# Why does parabolic glass growth give a constant dopant surface concentration, and when does it stop doing so?

**Question.** I dope silicon from a dilute phosphorus glass. The glass is reduced at the interface, an SiO₂ layer grows there as $\sqrt{Bt}$, and part of the freed phosphorus diffuses into the wafer. I was told that this fixes the surface concentration at

$$C_0=f\,\frac{s}{2}\,N\sqrt{\frac{\pi B}{D}},$$

with $s=4/5$ for phosphorus and $s=4/3$ for boron. Why is there no time in it? What happens when $B/D$ is large, when the run is very short or very long, or when the glass is made more dilute? I want doping well below solubility.

---

**Answer.** The time drops out because growth supplies dopant as $t^{-1/2}$, and diffusion from the surface turns that particular flux into a constant concentration. Growth that is slower to start, a glass that runs dry, a receding interface and the solubility limit each modify this in their own way.

## Premises and the basic result

The reactions are

$$\mathrm{Si}+\tfrac{2}{5}\,\mathrm{P_2O_5}\to\mathrm{SiO_2}+\tfrac{4}{5}\,\mathrm{P},\qquad \mathrm{Si}+\tfrac{2}{3}\,\mathrm{B_2O_3}\to\mathrm{SiO_2}+\tfrac{4}{3}\,\mathrm{B}.$$

Dividing freed atoms by SiO₂ units formed gives $s=4/5$ and $s=4/3$. I use these conventions:

- $x(t)$ is the thickness of SiO₂ formed by glass reduction alone, and $N$ is its number density of formula units.
- $f$ is the dopant content of the silicon divided by all dopant freed so far, both per area. It is constant in time. The rest stays outside the silicon and takes no further part.
- The silicon is initially free of the dopant, is deep compared with $\sqrt{Dt}$, and has constant diffusivity $D$.

Leave the interface at rest for now. The flux into the silicon is $fsN\,\dot x$. A pulse of unit dose at a reflecting surface leaves a surface concentration $1/\sqrt{\pi D t}$ after a time $t$, so superposition gives

$$C_s(t)=\frac{fsN}{\sqrt{\pi D}}\int_0^t\frac{\dot x(t')}{\sqrt{t-t'}}\,dt'. \tag{1}$$

Try a general power law, $x=Kt^n$ with $n>0$. The integral is a beta function, and

$$C_s(t)=\frac{fsNK}{\sqrt D}\,\frac{\Gamma(n+1)}{\Gamma(n+\tfrac{1}{2})}\,t^{\,n-1/2}. \tag{2}$$

Among power laws, $n=1/2$ alone removes the time. With $K=\sqrt B$ the gamma functions give $\sqrt\pi/2$, which is your formula. The profile is $C_0\,\mathrm{erfc}\!\left(y/2\sqrt{Dt}\right)$ at depth $y$. Its dose, $2C_0\sqrt{Dt/\pi}$, equals $fsN\sqrt{Bt}$, as the definition of $f$ demands.

## What dimensional analysis can and cannot say

Count atoms and formula units in a unit of their own. Then $C_s$, $N$ and the silicon atom density $N_{\rm Si}$ are counts per volume, while $B$ and $D$ are areas per time. These quantities contain no separate length or time with which $t$ could form a pure number. Since the source is proportional to $fsN$ at fixed $B$,

$$C_s=fsN\,\Phi\!\left(\frac BD,\;m\right),\qquad m=\frac{N}{N_{\rm Si}}.$$

The number $m$ is the silicon thickness consumed per SiO₂ thickness formed, because each SiO₂ unit takes one silicon atom.

So time independence follows from the absence of another scale, even with a moving interface. The square root needs one more fact: with the interface at rest, $B$ enters through the source amplitude $\sqrt B$ alone, so $\Phi\propto\sqrt{B/D}$. The factor $\sqrt\pi/2$ needs the integral.

Every time dependence below comes from a new length: a reaction length $\ell$ at short times, and a supply length $x_m$ at long times.

## Small and large $B/D$: the receding interface

Measure $y$ in the silicon lattice from the original surface. The interface sits at

$$y=m\sqrt{Bt}=2\lambda\sqrt{Dt},\qquad \lambda=\frac m2\sqrt{\frac BD}.$$

The profile $A\,\mathrm{erfc}(y/2\sqrt{Dt})$ still solves the diffusion equation. The remaining silicon contains the dose

$$2\sqrt{Dt}\;A\,E(\lambda),\qquad E(\lambda)=\frac{e^{-\lambda^2}}{\sqrt\pi}-\lambda\,\mathrm{erfc}\,\lambda .$$

Setting this equal to $fsN\sqrt{Bt}$ fixes $A$, and the concentration at the interface is $A\,\mathrm{erfc}\,\lambda$:

$$C_s=\frac{fsN}{2}\sqrt{\frac BD}\;G(\lambda)=fsN_{\rm Si}\,\lambda G(\lambda),\qquad G(\lambda)=\frac{\mathrm{erfc}\,\lambda}{E(\lambda)}. \tag{3}$$

**Small $\lambda$.** Here $\mathrm{erfc}\,\lambda=1-2\lambda/\sqrt\pi+\dots$ and $E=1/\sqrt\pi-\lambda+\dots$, so

$$C_s=C_0\left[1+\frac{\pi-2}{\sqrt\pi}\,\lambda+O(\lambda^2)\right].$$

The correction is positive: at fixed $f$, the same dose sits in front of an advancing boundary.

**Large $\lambda$.** The asymptotic series of erfc gives $G=2\lambda+2/\lambda+\dots$, hence

$$C_s=\frac{fsNm}{2}\,\frac BD\left[1+\frac1{\lambda^2}+\dots\right].$$

The interface moves at $v=\tfrac m2\sqrt{B/t}$ and pushes a layer of thickness $D/v$ ahead of it. Dividing the dose by that thickness gives the same leading term.

**Crossover.** The leading forms meet where $2\lambda=\sqrt\pi$, or $B/D=\pi/m^2$. Below it $C_s\propto\sqrt{B/D}$, above it $C_s\propto B/D$. In both regimes $C_s$ is constant in time.

## Short times: the reaction takes its share

To see where $B$ comes from, let dopant oxide cross the SiO₂ layer by diffusion and react at the silicon at a rate of first order. Let

- $c_0$ be the initial dopant atom density in the glass,
- $k$ the ratio of dopant density (as oxide) just inside the SiO₂ layer to that in the glass,
- $D_x$ the diffusivity of the oxide in the layer, and $k_r$ the reaction velocity.

For $kc_0\ll sN$, storage in the layer is small compared with the dopant delivered, and the flux is the same at both faces. Eliminating the concentration at the reacting face gives

$$sN\dot x=\frac{kc_0D_x}{x+D_x/k_r}
\;\Rightarrow\; x^2+\ell x=Bt,\qquad B=\frac{2kc_0D_x}{sN},\quad \ell=\frac{2D_x}{k_r}. \tag{4}$$

With $\tau=\ell^2/4B$ the growth rate is $\dot x=(B/\ell)/\sqrt{1+t/\tau}$. For an interface at rest, equation (1) integrates in closed form:

$$\frac{C_s(t)}{C_0}=\frac2\pi\arctan\sqrt{\frac t\tau}. \tag{5}$$

The limits are

$$\frac{C_s}{C_0}=\frac2\pi\sqrt{\frac t\tau}\left(1-\frac{t}{3\tau}+\dots\right)\quad(t\ll\tau),\qquad
\frac{C_s}{C_0}=1-\frac2\pi\sqrt{\frac\tau t}+\dots\quad(t\gg\tau).$$

At $t=\tau$ the surface has reached half of $C_0$. The leading forms meet at $t_1=\pi^2\tau/4=(\pi\ell/4)^2/B$. The approach to the plateau goes as $t^{-1/2}$, so halving the remaining deficit takes four times the time.

## Long times: a dilute glass runs dry

Let the glass have thickness $h$ and stay uniform in composition. Its dopant can form at most

$$x_m=\frac{c_0h}{sN}$$

of SiO₂. The driving concentration then falls as $1-x/x_m$. Take $\ell=0$ to isolate this effect, and let $B$ keep its initial value:

$$x\dot x=\frac B2\left(1-\frac x{x_m}\right)
\;\Rightarrow\; t=\frac{2x_m^2}{B}\left[-\frac{x}{x_m}-\ln\!\left(1-\frac{x}{x_m}\right)\right]. \tag{6}$$

The scaling variable is $r=\sqrt{Bt}/x_m$.

**Small $r$.** Expanding the logarithm gives $x=\sqrt{Bt}-Bt/(3x_m)+\dots$. The second term is a power law with $n=1$, so equation (2) handles it, and

$$\frac{C_s}{C_0}=1-\frac{4}{3\pi}\,r+O(r^2).$$

**Large $r$.** All dopant has been released, and the surface dilutes as the profile spreads. Expand $1/\sqrt{t-t'}$ in equation (1) about $t'=0$. The mean release time, averaged over the dopant, is

$$\frac{2x_m^2}{B}\int_0^1\left[-q-\ln(1-q)\right]dq=\frac{x_m^2}{B},$$

and therefore

$$\frac{C_s}{C_0}=\frac{2}{\pi r}\left(1+\frac1{2r^2}+\dots\right).$$

The leading forms meet at $r=2/\pi$, or $t_2=4x_m^2/(\pi^2B)$.

## What dilution does

Insert $B$ from equation (4) into $C_0$:

$$C_0=f\sqrt{\frac{\pi sN\,kc_0D_x}{2D}}. \tag{7}$$

At fixed $f$, $k$ and $D_x$, the plateau follows the **square root** of the glass concentration. Halving $c_0$ lowers $C_0$ by a factor $\sqrt2$. The dependence on $s$ also changes its look: at fixed $B$, $C_0\propto s$, but at fixed $kc_0D_x$, $C_0\propto\sqrt s$.

Dilution also narrows the plateau from both ends:

$$\frac{t_2}{t_1}=\left(\frac{8x_m}{\pi^2\ell}\right)^2\propto c_0^2h^2 .$$

Halving $c_0$ divides this ratio by four; doubling $h$ restores it. The two crossovers merge at $c_0=(\pi^2/8)\,sN\ell/h$. Near or below that density there is no separated plateau.

## The solubility limit

Let $C_{\rm sol}$ be the largest dissolved concentration. If equation (3) gives more than this, the surface sits at $C_{\rm sol}$ instead. The profile keeps its shape, so the dose scales with the surface value and the fraction taken up drops to

$$f_{\rm cap}=\frac{C_{\rm sol}}{sN_{\rm Si}\,\lambda G(\lambda)}
=\frac{C_{\rm sol}}{\sqrt\pi\,sN_{\rm Si}\lambda}\left[1-\frac{\pi-2}{\sqrt\pi}\lambda+\dots\right].$$

Below the limit $C_s$ is proportional to $f$; above it, $C_s$ no longer depends on $f$. The crossover is at $\lambda G(\lambda)=C_{\rm sol}/(fsN_{\rm Si})$. For small $\lambda$ this becomes

$$\frac BD=\frac4\pi\left(\frac{C_{\rm sol}}{fsN}\right)^2 .$$

## Numbers for a dilute phosphorus glass

Take a model wafer and glass held at constant temperature for 3600 s. All material parameters in this table are assumed.

| Assumed parameter | Value |
|---|---|
| $D$ | 10⁻¹⁴ cm²/s |
| $B$ | 2.5 × 10⁻¹⁷ cm²/s |
| $f$ | 0.002 |
| $N$ | 2.2 × 10²² cm⁻³ |
| $N_{\rm Si}$ | 5 × 10²² cm⁻³ |
| $C_{\rm sol}$ | 3 × 10²⁰ cm⁻³ |
| $\ell$ | 1 nm |
| $c_0$ | 10²¹ cm⁻³ |
| $h$ | 300 nm |

The plateau value is $C_0$ = 1.56 × 10¹⁸ cm⁻³, less than a hundredth of the assumed solubility. The ideal layer thickness $\sqrt{Bt}$ is 3 nm, and the dose is 1.06 × 10¹³ cm⁻². With boron's $s$ and the same $f$, $B$ and $D$, the plateau would be 2.60 × 10¹⁸ cm⁻³.

Now switch on one effect at a time:

| Effect | Small quantity | $C_s/C_0$, full | $C_s/C_0$, first order |
|---|---|---|---|
| Recession | $\lambda$ = 0.0110 | 1.007 | 1.007 |
| Reaction at the interface | $\sqrt{\tau/t}$ = 0.167 | 0.8949 | 0.8939 |
| Glass depletion | $r$ = 0.176 | 0.9266 | 0.9253 |

The "full" entries use equation (3), equation (5), and equation (1) with the growth law (6). Each row leaves the other two effects out, so the rows are not a combined forecast.

Equation (5) for the reaction at the interface, and equation (1) with the growth law (6) for glass depletion, give the two curves of $C_s/C_0$ against time, each for an interface at rest. Held fixed are $B$ = 2.5 × 10⁻¹⁷ cm²/s, $\ell$ = 1 nm for the first curve, $c_0$ = 10²¹ cm⁻³ and $h$ = 300 nm for the second, and $N$ as in the table of assumed parameters. The first curve rises towards the ideal plateau and the second falls away from it, so both are close to it only well inside the interval between $t_1$ and $t_2$.

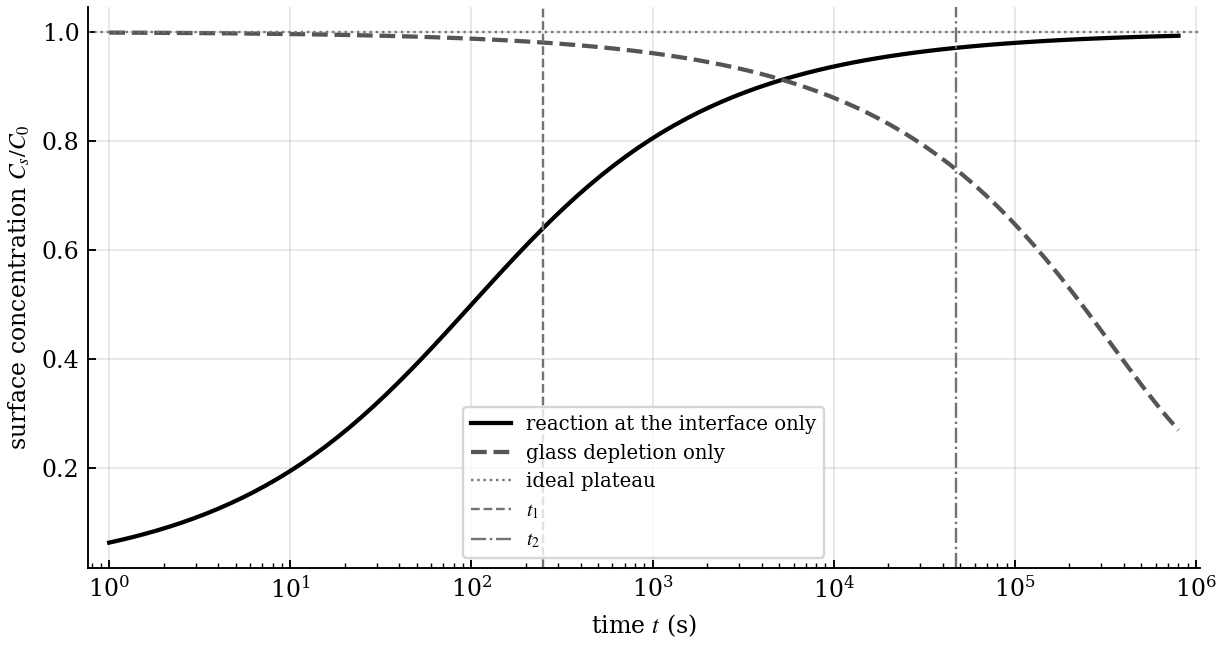

The crossovers of the model are:

- **Start of the plateau:** $t_1$ = 247 s.
- **End of the plateau:** $t_2$ = 4.71 × 10⁴ s. The chosen run lies between the two, and $t_2/t_1$ = 191.
- **Merging of both:** $c_0$ = 7.24 × 10¹⁹ cm⁻³ at the assumed $h$ and $\ell$.
- **Recession:** $B/D$ = 16.2, against 0.00250 in the run.
- **Solubility:** $B/D$ = 26.2 at the assumed $f$, from equation (3). This lies above the recession crossover. With $f=1$ it drops to 3.68 × 10⁻⁴, far enough for solubility to come first.

## One more limit: is there a layer at all?

Low doping can come from small $B$ or small $f$, and the two are not equivalent. The dose balance requires

$$\sqrt{Bt}=\frac{2C_0\sqrt{Dt/\pi}}{fsN}.$$

A continuum layer should at least exceed the spacing of its formula units, $d=N^{-1/3}$. For a desired $C_0$ this sets a ceiling on $f$:

$$f<\frac{2C_0\sqrt{Dt/\pi}}{sN^{2/3}} .$$

Here $d$ = 0.357 nm, and the ceiling is 0.0168. The assumed $f$ lies below it. If a larger fraction than the ceiling entered the silicon, this $C_0$ would correspond to less than one formula-unit spacing of SiO₂ after the whole run, and $\sqrt{Bt}$ would no longer describe a layer. At this $C_0$, $D$ and $t$, a layer thicker than $d$ therefore requires that most of the freed phosphorus stay out of the silicon.

**In short:** use $C_0$ when $\lambda\ll1$, $t_1\ll t\ll t_2$, $C_0<C_{\rm sol}$ and $\sqrt{Bt}>d$. To lower the doping by diluting the glass, count on a square-root response, and make the glass thicker in proportion if you want to keep the same ratio $t_2/t_1$.